# Cap thickness for the change from single misfit lines to dipoles

## Statement

A coherently strained layer of thickness $h$ lies on a thick substrate and under an unstrained cap of thickness $H$. The layer can relax by a single misfit line at its lower interface, or by a dipole: one line at the lower interface and one of opposite sign at the upper interface. In the screw-type image model with equal moduli, both cost the same energy per unit length when

$$2Hh^2=r_0(2H+h)^2 ,$$

where $r_0$ is the core parameter defined below. For $h>2(1+\sqrt2)\,r_0$ and caps with $H\ge r_0$, this happens at one cap thickness,

$$H_c=\frac{h^2}{8r_0}\left(1+\sqrt{1-\frac{4r_0}{h}}\right)^2 .$$

Single lines are favoured for $r_0\le H<H_c$ and dipoles for $H>H_c$. For $h\gg r_0$,

$$H_c\simeq\frac{h^2}{2r_0}.$$

## Premises and conventions

1. Substrate, layer and cap form one isotropic, linear elastic half-space with shear modulus $\mu$. The depth $z$ is counted from the free surface $z=0$. The upper interface lies at $z=H$, the lower one at $z=D=H+h$.
2. All lines are straight, long and parallel to $y$. The two lines of a dipole lie in the same vertical plane, $x=0$.
3. Line energies take the form that holds for screw dislocations with Burgers vector of magnitude $b$. The slip vector and glide plane that relieve the misfit enter through the work $W$ of the misfit stress alone.
4. Both lines have the same core parameter $r_0$. The energy of a surface step is left out.
5. The lines are isolated: relaxation has just begun, and other misfit lines do not contribute.
6. Before relaxation the cap has the in-plane lattice parameter of the substrate and consists of the same material, so its misfit stress is zero.

All energies are per unit length of misfit line, and

$$A=\frac{\mu b^2}{4\pi}.$$

## Proof

### 1. The misfit work is the same

A threading arm that advances by unit length enlarges the slipped area by a strip. For a single line the strip runs from the surface through cap and layer to the lower interface. For a dipole it runs through the layer, from one interface to the other. The two edges of this second strip are the two lines, and they have opposite signs.

The misfit stress does work on the slip inside the layer. It does none in the cap, where it is zero. Both strips cross the full layer with the same slip, so both release the same work $W$. With line energies $E_1$ for the single line and $E_2$ for the dipole, the net energy released per unit advance is

$$G_1=W-E_1,\qquad G_2=W-E_2 .$$

Hence $G_2-G_1=E_1-E_2$. The comparison requires the line energies, and the misfit strain cancels.

### 2. Stress of one line below a free surface

Take a screw line at depth $d$ and add an image of opposite sign at $z=-d$. Up to the choice of branch, the displacement along $y$ is

$$u=\frac{b}{2\pi}\left[\arctan\frac{z-d}{x}-\arctan\frac{z+d}{x}\right].$$

The stress on horizontal planes is

$$\sigma_{zy}=\mu\frac{\partial u}{\partial z}=\frac{\mu b}{2\pi}\left[\frac{x}{x^2+(z-d)^2}-\frac{x}{x^2+(z+d)^2}\right].$$

It vanishes at $z=0$, so the surface is free of traction. On the plane $x=0$ above the line, $0<z<d$, the other shear stress is

$$\sigma_{xy}=\mu\frac{\partial u}{\partial x}=\frac{\mu b}{2\pi}\left[\frac{1}{d-z}+\frac{1}{d+z}\right].\tag{1}$$

The first term belongs to the line and the second to its image.

This stress has one sign over the whole slipped strip. Building up the slip gradually stores positive elastic energy, so the stress in (1) resists the slip that made the line. It therefore assists slip of the opposite sign.

### 3. Energy of one line

The line's own infinite-body field exerts no net force on it, by symmetry. The image term of (1), taken at $z=d$, gives a resisting stress $\mu b/(4\pi d)$. Moving the line deeper by $\mathrm{d}d$ extends the slip $b$ over that distance and costs

$$\mathrm{d}E=b\,\frac{\mu b}{4\pi d}\,\mathrm{d}d=A\,\frac{\mathrm{d}d}{d}.$$

Integration gives $A\ln d$ plus a constant that contains the core energy. The core parameter is defined by writing this constant as $A\ln(2/r_0)$:

$$E(d)=A\ln\frac{2d}{r_0}.\tag{2}$$

The single misfit line lies at $d=H+h$, so

$$E_1=A\ln\frac{2(H+h)}{r_0}.\tag{3}$$

### 4. Energy of the dipole

Start from the single line at depth $D$, whose slipped strip is $0<z<D$. Now apply the reverse slip $-b$ over $0<z<H$. The slip in the cap is cancelled, slip remains in the layer, and a line of opposite sign is left at depth $H$.

This second step costs the energy $E(H)$ of the upper line, taken from (2), plus the work against the stress already present. That stress assists the reverse slip, so its contribution is negative:

$$E_{\rm int}=-b\int_0^H\frac{\mu b}{2\pi}\left[\frac1{D-z}+\frac1{D+z}\right]\mathrm{d}z
=-A\ln\frac{(D+H)^2}{(D-H)^2}.$$

With $D+H=2H+h$ and $D-H=h$,

$$E_2=A\left[\ln\frac{2(H+h)}{r_0}+\ln\frac{2H}{r_0}-2\ln\frac{2H+h}{h}\right].\tag{4}$$

Since $4H(H+h)=(2H+h)^2-h^2$, this is the same as

$$E_2=A\left[2\ln\frac{h}{r_0}+\ln\left(1-\frac{h^2}{(2H+h)^2}\right)\right].\tag{5}$$

As $H$ grows, the dipole energy tends to $A\ln(h^2/r_0^2)$, whereas $E_1$ grows without bound. This is why a thick cap favours the dipole.

### 5. Condition of equal energy

Subtracting (3) from (4) gives

$$E_2-E_1=A\ln\frac{2Hh^2}{r_0(2H+h)^2}.\tag{6}$$

The difference is zero when the argument of the logarithm is 1, which is the stated condition.

All lengths are positive, so the square root of both sides may be taken. With $s=\sqrt{2H}$,

$$hs=\sqrt{r_0}\,(s^2+h)
\quad\Longrightarrow\quad
\sqrt{r_0}\,s^2-hs+\sqrt{r_0}\,h=0 .$$

For $h>4r_0$ there are two positive solutions,

$$s_\pm=\frac{h\pm\sqrt{h^2-4r_0h}}{2\sqrt{r_0}} .$$

With $q=\sqrt{1-4r_0/h}$ and $H=s^2/2$, they become

$$H_\pm=\frac{h^2}{8r_0}(1\pm q)^2,\qquad H_+H_-=\frac{h^2}{4}.\tag{7}$$

Between the roots $hs>\sqrt{r_0}(s^2+h)$, so (6) is positive and the single line costs less. Outside them (6) is negative and the dipole costs less.

### 6. Selection of the upper root

The model is applied to caps with $H\ge r_0$, so that the upper line is at least one core parameter below the surface. At $H=r_0$ the argument in (6) equals $\left[h\sqrt{2}/(h+2r_0)\right]^2$. It exceeds 1 when $h\sqrt{2}>h+2r_0$, that is, when

$$h>\frac{2r_0}{\sqrt2-1}=2(1+\sqrt2)\,r_0 .$$

Under this condition $H=r_0$ lies between the two roots. The lower root is then below the admitted range, and $H_c=H_+$ is the one change within it. This proves the statement.

### 7. Thick-layer form and sensitivity

For small $r_0/h$,

$$q=1-\frac{2r_0}{h}-\frac{2r_0^2}{h^2}+\dots$$

Inserting this into $H_+$ gives

$$H_c=\frac{h^2}{2r_0}-h-\frac{r_0}{2}+\dots\tag{8}$$

The first term is the thick-layer form. It lies above $H_c$ for every admitted $h$, because $q<1$ makes $(1+q)^2<4$.

At fixed $h$, differentiation of $\ln H_+$ uses $\partial q/\partial\ln r_0=-2r_0/(hq)$ and $4r_0/h=1-q^2$:

$$\frac{\partial\ln H_c}{\partial\ln r_0}=-1-\frac{4r_0}{hq(1+q)}=-1-\frac{1-q}{q}=-\frac1q .\tag{9}$$

A small relative error in $r_0$ thus enters $H_c$ with opposite sign, enlarged by the factor $1/q$.

The condition can also be read for a given cap. For $2H>r_0$, dipoles are favoured when

$$h<h_c(H)=\frac{2H}{\sqrt{2H/r_0}-1}.\tag{10}$$

This follows from $hs<\sqrt{r_0}(s^2+h)$ by collecting the terms in $h$.

## Numerical illustration

Consider a Si$_{1-x}$Ge$_x$ layer with $x$ = 0.2 and $h$ = 10 nm, on a Si substrate and under a Si cap. The core parameter is assumed to be $r_0$ = 0.4 nm, and the moduli of layer and Si are taken as equal. The composition enters $W$, which cancels, and the shear modulus enters the common factor $A$. Neither affects $H_c$ in this model.

The ratio $h/r_0$ = 25 exceeds the required 4.83. With $q$ = 0.917, the upper root is

$$H_c=\frac{h^2}{8r_0}(1+q)^2,$$

which gives $H_c$ = 115 nm. The thick-layer form $h^2/(2r_0)$ gives 125 nm, which is 8.9 percent more. The lower root, 0.218 nm, is smaller than $r_0$ and is excluded.

The layer thickness $h$ is varied in the plot of $H_c$ and its thick-layer form, with $r_0$ = 0.4 nm held fixed. Dipoles are favoured above the curve of $H_c$ and single lines below it, for caps with $H\ge r_0$. The thick-layer form lies above $H_c$ throughout, and the relative gap between them narrows as $h$ grows.

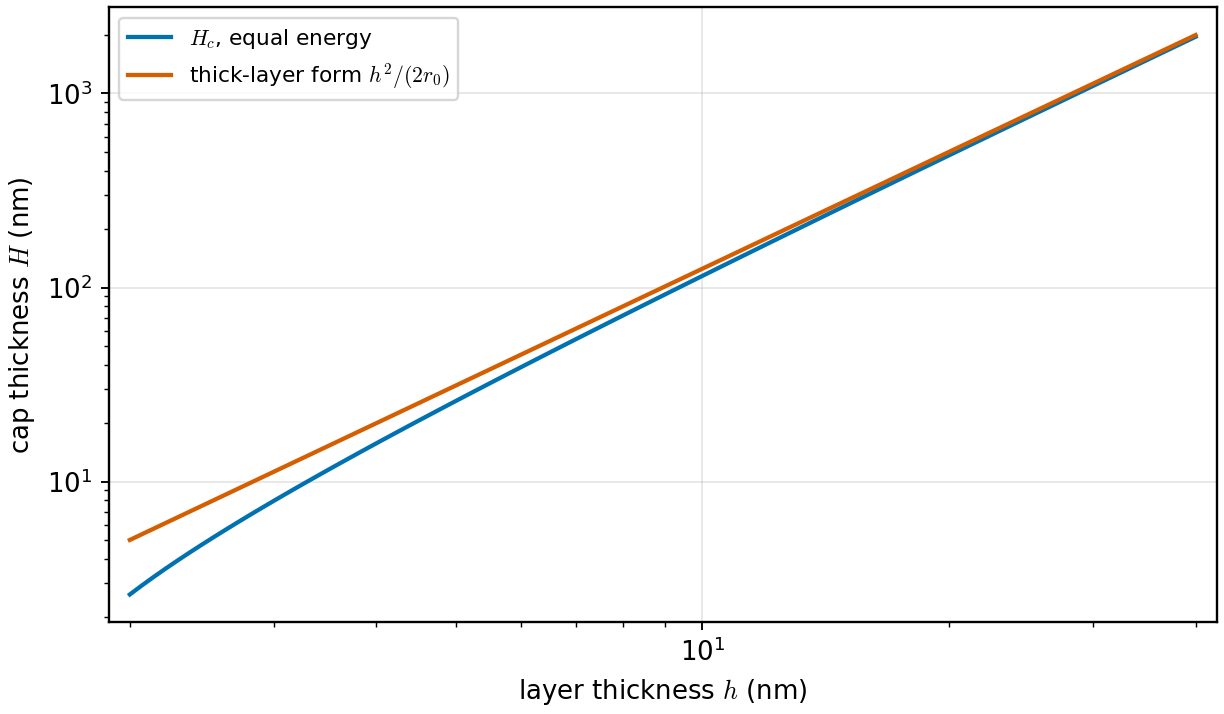

Equations (3) and (4) give the energies on both sides of the change:

| Cap thickness $H$ (nm) | $E_1/A$ | $E_2/A$ | Lower energy |
|---|---:|---:|---|
| 50 | 5.704 | 6.429 | single line |
| 115 | 6.436 | 6.436 | equal |
| 200 | 6.957 | 6.437 | dipole |

By (9), a small relative increase in the assumed $r_0$ lowers $H_c$, to first order, by a relative amount 1.09 times as large. For this model layer, the change from single lines to dipoles therefore falls at a cap thickness of 115 nm.